# Anomalous codeposition by competition for adsorption sites

## 1. Premises and conventions

Metals $j=1,\dots,n$ deposit from their divalent ions on a uniform cathode at electrode potential $E$ and temperature $T$. The concentration of ion $j$ in the solution next to the surface is $c_j$.

**P1. Mechanism.** Each metal is reduced in two irreversible one-electron steps through an adsorbed monovalent intermediate:

$$\mathrm{M}_j^{2+}+e^-+\ast\;\to\;\mathrm{M}_j(\mathrm{I})_{\rm ads},\qquad \mathrm{M}_j(\mathrm{I})_{\rm ads}+e^-\;\to\;\mathrm{M}_j(\mathrm{s})+\ast .$$

Here $\ast$ is a free site. An intermediate neither desorbs nor reacts with another intermediate.

**P2. Sites.** The surface carries a constant amount $\Gamma$ of equivalent sites per unit area, shared by all metals. A site holds at most one intermediate. The second step restores a free site on the newly grown surface. With $\theta_j$ the fraction of sites held by intermediate $j$, the free fraction is

$$\theta_\ast=1-\sum_m\theta_m . \tag{1}$$

**P3. Rate laws.** Per unit area, the first step runs at $k_{1,j}c_j\theta_\ast$ and the second at $k_{2,j}\theta_j$. Rates are in mol m⁻² s⁻¹. Hence $k_{1,j}$ is in m s⁻¹, and $k_{2,j}$, which includes the factor $\Gamma$, is in mol m⁻² s⁻¹.

**P4. Rate constants.** The constants are positive functions of $E$ and $T$. They do not depend on the coverages, on the concentrations or on the composition of the film underneath.

**P5. No other surface process.** Hydrogen, hydroxides, anions and additives occupy no sites and carry no faradaic current.

**P6. Control.** $E$, $T$ and all $c_j$ are constant in time. Two baths are compared at the same $E$ and $T$, and at the same surface concentration of each metal that they share. Sections 8 and 9 change this premise.

**Conventions.** Cathodic current densities are positive. $F$ is the Faraday constant and $R$ the gas constant. The deposition rate of metal $j$ is $v_j$. A superscript $0$ marks a quantity for one metal deposited alone.

For two metals, labelled Ni and Co, the mole fractions of Co in the growing film and among the metal ions at the surface are

$$x=\frac{v_{\rm Co}}{v_{\rm Ni}+v_{\rm Co}},\qquad y=\frac{c_{\rm Co}}{c_{\rm Ni}+c_{\rm Co}} . \tag{2}$$

Codeposition is called **anomalous** when the less noble metal, the one with the lower equilibrium potential, has a larger fraction in the film than in the solution. Equilibrium potentials do not occur in P1–P6, so the ranking is a separate premise.

**P7. Ranking.** The model assigns the role of the less noble metal to Co. Anomalous then means $x>y$.

## 2. Balance equations

Define

$$a_j=k_{1,j}c_j,\qquad b_j=k_{2,j},\qquad r_j=\frac{a_j}{b_j}=\frac{k_{1,j}c_j}{k_{2,j}} . \tag{3}$$

Thus $a_j$ is the adsorption rate on an empty surface, $b_j$ is the reduction rate on a surface filled with intermediate $j$, and $r_j$ is dimensionless. Metals absent from the bath are left out of all sums, so every $a_j>0$.

The amount of intermediate $j$ per unit area is $\Gamma\theta_j$. By P1 it is made in the first step and consumed in the second:

$$\Gamma\frac{d\theta_j}{dt}=a_j\theta_\ast-b_j\theta_j . \tag{4}$$

The equations of different metals are coupled through $\theta_\ast$.

The coverages stay in their physical range. At $\theta_j=0$, Eq. (4) gives $\Gamma\,d\theta_j/dt=a_j\theta_\ast\ge0$. At $\theta_\ast=0$, the sum of Eqs. (4) gives $\Gamma\,d\theta_\ast/dt=\sum_m b_m\theta_m>0$. No fraction can therefore cross zero, and by Eq. (1) none can exceed one.

Metal is produced in the second step, and each step takes one electron. The deposition rate and the partial current density are

$$v_j=b_j\theta_j,\qquad i_j=F\,(a_j\theta_\ast+b_j\theta_j) . \tag{5}$$

## 3. Steady state

**Step 1.** Set the time derivative in Eq. (4) to zero. The two steps of each metal then run at the same rate:

$$a_j\theta_\ast=b_j\theta_j\quad\Rightarrow\quad\theta_j=r_j\theta_\ast . \tag{6}$$

**Step 2.** Insert Eq. (6) in the site balance (1):

$$\theta_\ast=1-\theta_\ast\sum_m r_m .$$

**Step 3.** Solve this linear equation for $\theta_\ast$ and return to Eq. (6):

$$\theta_\ast=\frac{1}{1+\sum_m r_m},\qquad \theta_j=\frac{r_j}{1+\sum_m r_m} . \tag{7}$$

Each step was forced, so the steady state is unique. All its fractions lie between zero and one.

**Step 4.** Insert Eq. (7) in Eq. (5) and use $b_jr_j=a_j$:

$$\boxed{\;v_j=\frac{k_{1,j}c_j}{1+\sum_m r_m},\qquad r_m=\frac{k_{1,m}c_m}{k_{2,m}}\;} \tag{8}$$

By Eqs. (5) and (6), the steady partial current density is $i_j=2Fv_j$.

The numerator of Eq. (8) belongs to metal $j$. The denominator is common to all metals and contains each of them. The coverages (7) have the Langmuir form, but no adsorption equilibrium was used: $k_{1,j}/k_{2,j}$ is a ratio of two forward rate constants.

## 4. The steady state is reached from any initial coverage

Let $u_j(t)$ be the deviation of $\theta_j$ from its value in Eq. (7). The deviation of $\theta_\ast$ is $-\sum_m u_m$. At constant $a_j$ and $b_j$, Eq. (4) is linear, so for deviations of any size

$$\Gamma\frac{du_j}{dt}=-b_ju_j-a_j\sum_m u_m .$$

Substitute $u_j=\sqrt{a_j}\,w_j$ and divide by $\sqrt{a_j}$:

$$\Gamma\frac{dw_j}{dt}=-\sum_m H_{jm}w_m,\qquad H_{jm}=b_j\delta_{jm}+\sqrt{a_ja_m} . \tag{9}$$

Here $\delta_{jm}$ is the Kronecker symbol. The matrix $H$ is real and symmetric, so its eigenvalues are real. With $b_{\min}$ the smallest of the $b_j$,

$$\sum_{j,m}w_jH_{jm}w_m=\sum_j b_jw_j^2+\Big(\sum_j\sqrt{a_j}\,w_j\Big)^2\ge b_{\min}\sum_j w_j^2 .$$

Every eigenvalue $\lambda$ of $H$ is therefore at least $b_{\min}$. Each eigenmode decays as $\exp(-\lambda t/\Gamma)$, without oscillation. The longest relaxation time obeys

$$\tau\le\Gamma/b_{\min} . \tag{10}$$

For two metals write $h_j=a_j+b_j$. The characteristic equation is $(h_{\rm Ni}-\lambda)(h_{\rm Co}-\lambda)=a_{\rm Ni}a_{\rm Co}$, with the roots

$$\lambda_\pm=\tfrac12\Big[h_{\rm Ni}+h_{\rm Co}\pm\sqrt{(h_{\rm Ni}-h_{\rm Co})^2+4a_{\rm Ni}a_{\rm Co}}\Big],\qquad \tau=\frac{\Gamma}{\lambda_-} . \tag{11}$$

Equation (8) thus describes growth at times $t\gg\tau$.

## 5. The cycle of one site

P3 can be read for a single site. A free site captures ion $j$ with probability $a_j/\Gamma$ per unit time. A site that holds intermediate $j$ is freed with probability $b_j/\Gamma$ per unit time. Put $A=\sum_m a_m$.

- The waiting time of a free site is exponentially distributed, with mean $\Gamma/A$.
- The ion that ends the wait is of kind $j$ with probability $a_j/A$.
- That intermediate then stays for a mean time $\Gamma/b_j$.

The mean duration of one cycle is

$$t_{\rm cyc}=\frac{\Gamma}{A}+\sum_m\frac{a_m}{A}\,\frac{\Gamma}{b_m}=\frac{\Gamma}{A}\Big(1+\sum_m r_m\Big) . \tag{12}$$

Each cycle deposits one atom, so $v_j=\Gamma\,(a_j/A)/t_{\rm cyc}$. Inserting Eq. (12) returns Eq. (8).

The two terms of Eq. (12) give $r_j$ its meaning: it is the time a site spends under intermediate $j$, divided by the time it spends free. The first step decides which metal is deposited in a cycle. The second step decides how long the site is then closed to all metals.

## 6. Inhibition of one metal by another

**Nickel alone.** With a single term in the sum, Eq. (8) reads

$$v_{\rm Ni}^0=\frac{a_{\rm Ni}}{1+r_{\rm Ni}},\qquad\text{or}\qquad\frac1{v_{\rm Ni}^0}=\frac1{a_{\rm Ni}}+\frac1{b_{\rm Ni}} . \tag{13}$$

The rate is smaller than both $a_{\rm Ni}$ and $b_{\rm Ni}$. The same relations hold for Co alone.

**Nickel with cobalt.** By P4 and P6, $a_{\rm Ni}$ and $r_{\rm Ni}$ keep their values when Co is added. The denominator gains one term:

$$v_{\rm Ni}=\frac{a_{\rm Ni}}{1+r_{\rm Ni}+r_{\rm Co}} .$$

**Ratio.** Divide by Eq. (13). The factor $a_{\rm Ni}$ cancels and leaves the inhibition factor

$$\boxed{\;I_{\rm Ni}\equiv\frac{v_{\rm Ni}}{v_{\rm Ni}^0}=\frac{1+r_{\rm Ni}}{1+r_{\rm Ni}+r_{\rm Co}}\;} \tag{14}$$

Equation (14) holds in the steady state under P1–P6, that is, at fixed potential and fixed surface concentration of Ni. P7 was not used, and the labels play no part. For iron as the added metal, under the same premises, $r_{\rm Fe}$ replaces $r_{\rm Co}$.

### Consequences

**(a) The loss equals the cobalt coverage.** Comparison with Eq. (7) gives

$$I_{\rm Ni}=1-\theta_{\rm Co} . \tag{15}$$

By Eq. (6) the ratio $\theta_{\rm Ni}/\theta_\ast=r_{\rm Ni}$ is the same with and without Co. The sites not held by Co therefore work as they do in the pure Ni bath, and the rate falls in proportion to their number.

**(b) Dependence on concentration.** Since $r_{\rm Co}$ is proportional to $c_{\rm Co}$,

$$\frac1{I_{\rm Ni}}=1+\frac{c_{\rm Co}}{c_{1/2}},\qquad c_{1/2}=(1+r_{\rm Ni})\,\frac{k_{2,\rm Co}}{k_{1,\rm Co}} . \tag{16}$$

The Ni rate falls monotonically with $c_{\rm Co}$ and is halved at $c_{\rm Co}=c_{1/2}$. Fast adsorption and slow reduction of Co both lower $c_{1/2}$. Raising $c_{\rm Ni}$ raises it.

**(c) Inhibition is mutual.** Exchange of the labels gives

$$I_{\rm Co}=\frac{1+r_{\rm Co}}{1+r_{\rm Ni}+r_{\rm Co}}=1-\theta_{\rm Ni},\qquad \frac{I_{\rm Ni}}{I_{\rm Co}}=\frac{1+r_{\rm Ni}}{1+r_{\rm Co}} . \tag{17}$$

Both factors are below one, so under these premises neither metal accelerates the other. The metal with the smaller $r$ loses the larger share of its rate. By Eq. (1), $I_{\rm Ni}+I_{\rm Co}=1+\theta_\ast>1$, so at most one of the two rates can be halved.

**(d) Reaction orders.** Take the logarithm of Eq. (8) and use $\partial r_m/\partial\ln c_m=r_m$:

$$\frac{\partial\ln v_j}{\partial\ln c_m}=\delta_{jm}-\theta_m . \tag{18}$$

The order of a metal in its own ion lies between zero and one. Its order in another ion is minus the coverage of that ion's intermediate.

**(e) Total rate.** From Eq. (15) and $v_{\rm Co}=b_{\rm Co}\theta_{\rm Co}$,

$$v_{\rm Ni}+v_{\rm Co}=(1-\theta_{\rm Co})\,v_{\rm Ni}^0+\theta_{\rm Co}\,b_{\rm Co} . \tag{19}$$

The total is a weighted mean of $v_{\rm Ni}^0$ and $b_{\rm Co}$. If $b_{\rm Co}<v_{\rm Ni}^0$, adding Co lowers the total current, although it adds a reducible ion. As $c_{\rm Co}\to\infty$, $\theta_{\rm Co}\to1$ and the total current density tends to $2Fb_{\rm Co}$.

## 7. Film composition and the anomaly

**Composition.** Divide Eq. (8) for Co by Eq. (8) for Ni. The common denominator cancels:

$$\frac{v_{\rm Co}}{v_{\rm Ni}}=S\,\frac{c_{\rm Co}}{c_{\rm Ni}},\qquad S\equiv\frac{k_{1,\rm Co}}{k_{1,\rm Ni}} . \tag{20}$$

The selectivity $S$ contains no $k_2$, because by P1 every adsorbed ion ends in the film. With the definitions (2), Eq. (20) becomes $x/(1-x)=Sy/(1-y)$. Solving for $x$,

$$x=\frac{Sy}{1+(S-1)y},\qquad x-y=\frac{(S-1)\,y\,(1-y)}{1+(S-1)y} . \tag{21}$$

For $0<y<1$ the denominator, equal to $(1-y)+Sy$, is positive. Hence $x-y$ has the sign of $S-1$, and under P7 anomalous codeposition is equivalent to

$$k_{1,\rm Co}>k_{1,\rm Ni} . \tag{22}$$

**Comparison with the separate baths.** Write $v_j=I_jv_j^0$ for both metals and use Eq. (17):

$$\frac{v_{\rm Co}}{v_{\rm Ni}}=\frac{v_{\rm Co}^0}{v_{\rm Ni}^0}\;\frac{1+r_{\rm Co}}{1+r_{\rm Ni}} . \tag{23}$$

For $r_{\rm Co}>r_{\rm Ni}$ the film is richer in Co than a superposition of the two single-metal rates predicts.

**Reversal of the rates.** Call it a reversal when Co is the slower metal alone, $v_{\rm Co}^0<v_{\rm Ni}^0$, and the faster one in the alloy, $v_{\rm Co}>v_{\rm Ni}$. By Eq. (8) the second condition is $a_{\rm Co}>a_{\rm Ni}$. By Eq. (23) the first puts an upper bound on the same ratio. Together,

$$1<\frac{a_{\rm Co}}{a_{\rm Ni}}<\frac{1+r_{\rm Co}}{1+r_{\rm Ni}} . \tag{24}$$

With the reciprocal form of Eq. (13), the same two conditions read

$$0<\frac1{a_{\rm Ni}}-\frac1{a_{\rm Co}}<\frac1{b_{\rm Co}}-\frac1{b_{\rm Ni}} . \tag{25}$$

A reversal thus requires $a_{\rm Co}>a_{\rm Ni}$ and $b_{\rm Co}<b_{\rm Ni}$: Co must enter the sites faster and leave them more slowly than Ni. In separate baths the slow second step of Co delays Co alone. In the mixed bath it delays both metals by the same factor, and the first step sets their ratio.

If $c_{\rm Co}\le c_{\rm Ni}$, the inequality $a_{\rm Co}>a_{\rm Ni}$ implies $S>1$. A reversal in such a bath is therefore anomalous.

## 8. Dependence on potential

**P8. Tafel laws.** For step $s=1,2$, with constant transfer coefficients $\alpha_{s,j}$ and a reference potential $E_r$,

$$k_{s,j}(E)=k_{s,j}(E_r)\exp[-\alpha_{s,j}f(E-E_r)],\qquad f=\frac{F}{RT} .$$

Steady states at different $E$ are now compared, at fixed surface concentrations. Put $\varepsilon_j=\alpha_{1,j}-\alpha_{2,j}$. Then Eqs. (3) and (20) give

$$\frac{dr_j}{dE}=-f\varepsilon_jr_j,\qquad \frac{d\ln S}{dE}=-f\,(\alpha_{1,\rm Co}-\alpha_{1,\rm Ni}) . \tag{26}$$

The film composition is independent of potential if the two first steps have equal transfer coefficients.

Differentiate the logarithm of Eq. (14), and write $\theta_{\rm Ni}^0=r_{\rm Ni}/(1+r_{\rm Ni})$ for the coverage in the pure Ni bath:

$$\frac{d\ln I_{\rm Ni}}{dE}=-f\varepsilon_{\rm Ni}\theta_{\rm Ni}^0+f\,(\varepsilon_{\rm Ni}\theta_{\rm Ni}+\varepsilon_{\rm Co}\theta_{\rm Co}) .$$

By Eqs. (5) and (15), $\theta_{\rm Ni}=(1-\theta_{\rm Co})\theta_{\rm Ni}^0$. Therefore

$$\frac{d\ln I_{\rm Ni}}{dE}=f\,\theta_{\rm Co}\,\big(\varepsilon_{\rm Co}-\varepsilon_{\rm Ni}\theta_{\rm Ni}^0\big) . \tag{27}$$

A more negative potential deepens the inhibition when $\varepsilon_{\rm Co}>\varepsilon_{\rm Ni}\theta_{\rm Ni}^0$. If both $\varepsilon_j$ vanish, the coverages and the inhibition factor do not depend on potential.

**Fixed current.** If the two baths are compared at equal total current, P5 requires $v_{\rm Ni}+v_{\rm Co}=v_{\rm Ni}^0$, and the potential shifts to meet this condition. The Ni rate then falls by the factor $1-x$, with $x$ taken at the new potential. This factor replaces Eq. (14) in that comparison.

## 9. Fixed bulk concentrations

**P9. Transport.** Ions reach the surface by steady diffusion across a stagnant layer of thickness $L$, with constant diffusion coefficients $D_j$. There is no migration and no reaction in the layer. At its outer edge the bulk concentrations $c_j^{\rm b}$ are fixed. The potential is fixed as well.

By Fick's laws the steady profile is linear, and its flux equals the deposition rate:

$$v_j=\frac{D_j}{L}\,(c_j^{\rm b}-c_j) . \tag{28}$$

Equate this to $v_j=k_{1,j}c_j\theta_\ast$ and define $p_j=k_{1,j}L/D_j$:

$$c_j=\frac{c_j^{\rm b}}{1+p_j\theta_\ast},\qquad v_j=\frac{k_{1,j}c_j^{\rm b}\,\theta_\ast}{1+p_j\theta_\ast} . \tag{29}$$

Insert $\theta_j=v_j/k_{2,j}$ in Eq. (1), with $r_j^{\rm b}=k_{1,j}c_j^{\rm b}/k_{2,j}$. One equation for $\theta_\ast$ remains:

$$g(\theta_\ast)\equiv\theta_\ast+\sum_m\frac{r_m^{\rm b}\,\theta_\ast}{1+p_m\theta_\ast}=1 . \tag{30}$$

Here $g(0)=0$, $g(1)>1$ and $g'=1+\sum_m r_m^{\rm b}/(1+p_m\theta_\ast)^2>0$. There is thus one root between zero and one. For $p_j\to0$ it reduces to Eq. (7) with bulk concentrations.

**Inhibition persists.** Adding Co adds a positive term to $g$, so the root falls below its value $\theta_\ast^0$ for Ni alone. By Eq. (29), $v_{\rm Ni}$ increases with $\theta_\ast$. Hence

$$I_{\rm Ni}^{\rm b}=\frac{\theta_\ast}{\theta_\ast^0}\,\frac{1+p_{\rm Ni}\theta_\ast^0}{1+p_{\rm Ni}\theta_\ast}<1 . \tag{31}$$

**Selectivity.** Define $S^{\rm b}$ by Eq. (20) with bulk concentrations in place of surface concentrations. Equation (29) gives

$$S^{\rm b}=S\,\frac{1+p_{\rm Ni}\theta_\ast}{1+p_{\rm Co}\theta_\ast} . \tag{32}$$

For equal diffusion coefficients $p_{\rm Co}=Sp_{\rm Ni}$, and then

$$S^{\rm b}-1=\frac{S-1}{1+p_{\rm Co}\theta_\ast} . \tag{33}$$

In this case $S>1$ implies $1<S^{\rm b}<S$. Depletion weakens the anomaly and preserves its sign.

## 10. Numerical illustration: a Ni–Co film from a sulfate bath

A model Ni–Co film is plated on the seed layer of a wafer from a sulfate bath, at one fixed potential. Sulfate is a spectator, as P5 requires. The surface concentrations are given. The four rate constants at this potential are assumed, as is the site density $\Gamma$ = 2 × 10⁻⁵ mol m⁻². All results below belong to this model.

| Quantity | Ni | Co |
|---|---|---|
| $c_j$ (mol m⁻³), given | 500 | 100 |
| $k_{1,j}$ (m s⁻¹), assumed | 2 × 10⁻⁶ | 2 × 10⁻⁵ |
| $k_{2,j}$ (mol m⁻² s⁻¹), assumed | 4 × 10⁻³ | 4 × 10⁻⁴ |
| $a_j$ (mol m⁻² s⁻¹), Eq. (3) | 0.00100 | 0.00200 |
| $r_j$, Eq. (3) | 0.250 | 5 |

**Coverages.** Equation (7) gives $\theta_\ast$ = 0.160, $\theta_{\rm Ni}$ = 0.0400 and $\theta_{\rm Co}$ = 0.800. By Eq. (11) they are approached with $\tau$ = 11.2 ms, within the bound of 50 ms from Eq. (10).

**Currents.** Equations (8), (13), (14) and (17), with $i_j=2Fv_j$, give:

| Quantity | Ni | Co |
|---|---|---|
| $i_j^0$, alone (mA cm⁻²) | 15.4 | 6.43 |
| $i_j$, together (mA cm⁻²) | 3.09 | 6.18 |
| Inhibition factor $I_j$ | 0.200 | 0.960 |

Cobalt is the slower metal alone and the faster one in the alloy. This agrees with Eq. (24): $a_{\rm Co}/a_{\rm Ni}$ = 2 lies between 1 and 4.80.

Adding Co lowers the total current density from 15.4 to 9.26 mA cm⁻². Equation (19) requires a fall, because $2Fb_{\rm Co}$ = 7.72 mA cm⁻² is below $i_{\rm Ni}^0$.

How much Co does it take to suppress Ni and reverse the two rates? The plot shows the current densities from Eqs. (8) and (13) against $c_{\rm Co}$, at $c_{\rm Ni}$ = 500 mol m⁻³ and the same rate constants: the Ni current is halved at $c_{1/2}$ = 25 mol m⁻³ and falls below the Co current beyond 50 mol m⁻³, although Co alone is always slower than Ni alone. The Co current stays close to its value in the pure Co bath, while the total falls from $i_{\rm Ni}^0$ toward $2Fb_{\rm Co}$.

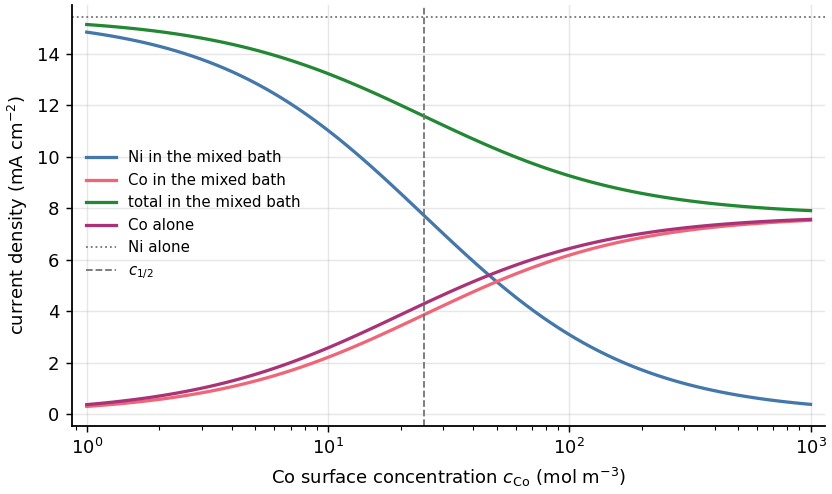

**Composition.** The selectivity is $S$ = 10. The Co fraction is $y$ = 0.167 in the solution and $x$ = 0.667 in the film, so the deposit is anomalous. Superposition of the two single-metal rates would give a Co fraction of 0.294.

**Variation of the Co concentration.** Equation (16) gives $c_{1/2}$ = 25 mol m⁻³. At unchanged $c_{\rm Ni}$, Eqs. (8), (16) and (21) give:

| $c_{\rm Co}$ (mol m⁻³) | $y$ | $x$ | $I_{\rm Ni}$ | Total current density (mA cm⁻²) |
|---|---|---|---|---|
| 10 | 0.0196 | 0.167 | 0.714 | 13.2 |
| 25 | 0.0476 | 0.333 | 0.500 | 11.6 |
| 50 | 0.0909 | 0.500 | 0.333 | 10.3 |
| 100 | 0.167 | 0.667 | 0.200 | 9.26 |
| 200 | 0.286 | 0.800 | 0.111 | 8.58 |

**With transport.** Now take 500 mol m⁻³ of Ni and 100 mol m⁻³ of Co as bulk concentrations. Assume $D$ = 7 × 10⁻¹⁰ m² s⁻¹ for both ions and $L$ = 2 × 10⁻⁵ m, so that $p_{\rm Ni}$ = 0.0571 and $p_{\rm Co}$ = 0.571.

The root of Eq. (30) is $\theta_\ast^0$ = 0.807 for Ni alone and $\theta_\ast$ = 0.172 in the mixed bath. By Eq. (29) the surface concentrations in the mixed bath are 495 mol m⁻³ of Ni and 91.0 mol m⁻³ of Co.

Equation (31) gives $I_{\rm Ni}^{\rm b}$ = 0.221, a weaker inhibition than the factor 0.200 at fixed surface concentrations. Equation (32) gives $S^{\rm b}$ = 9.19. The film has a Co fraction of 0.648 against 0.167 in the bulk solution and remains anomalous.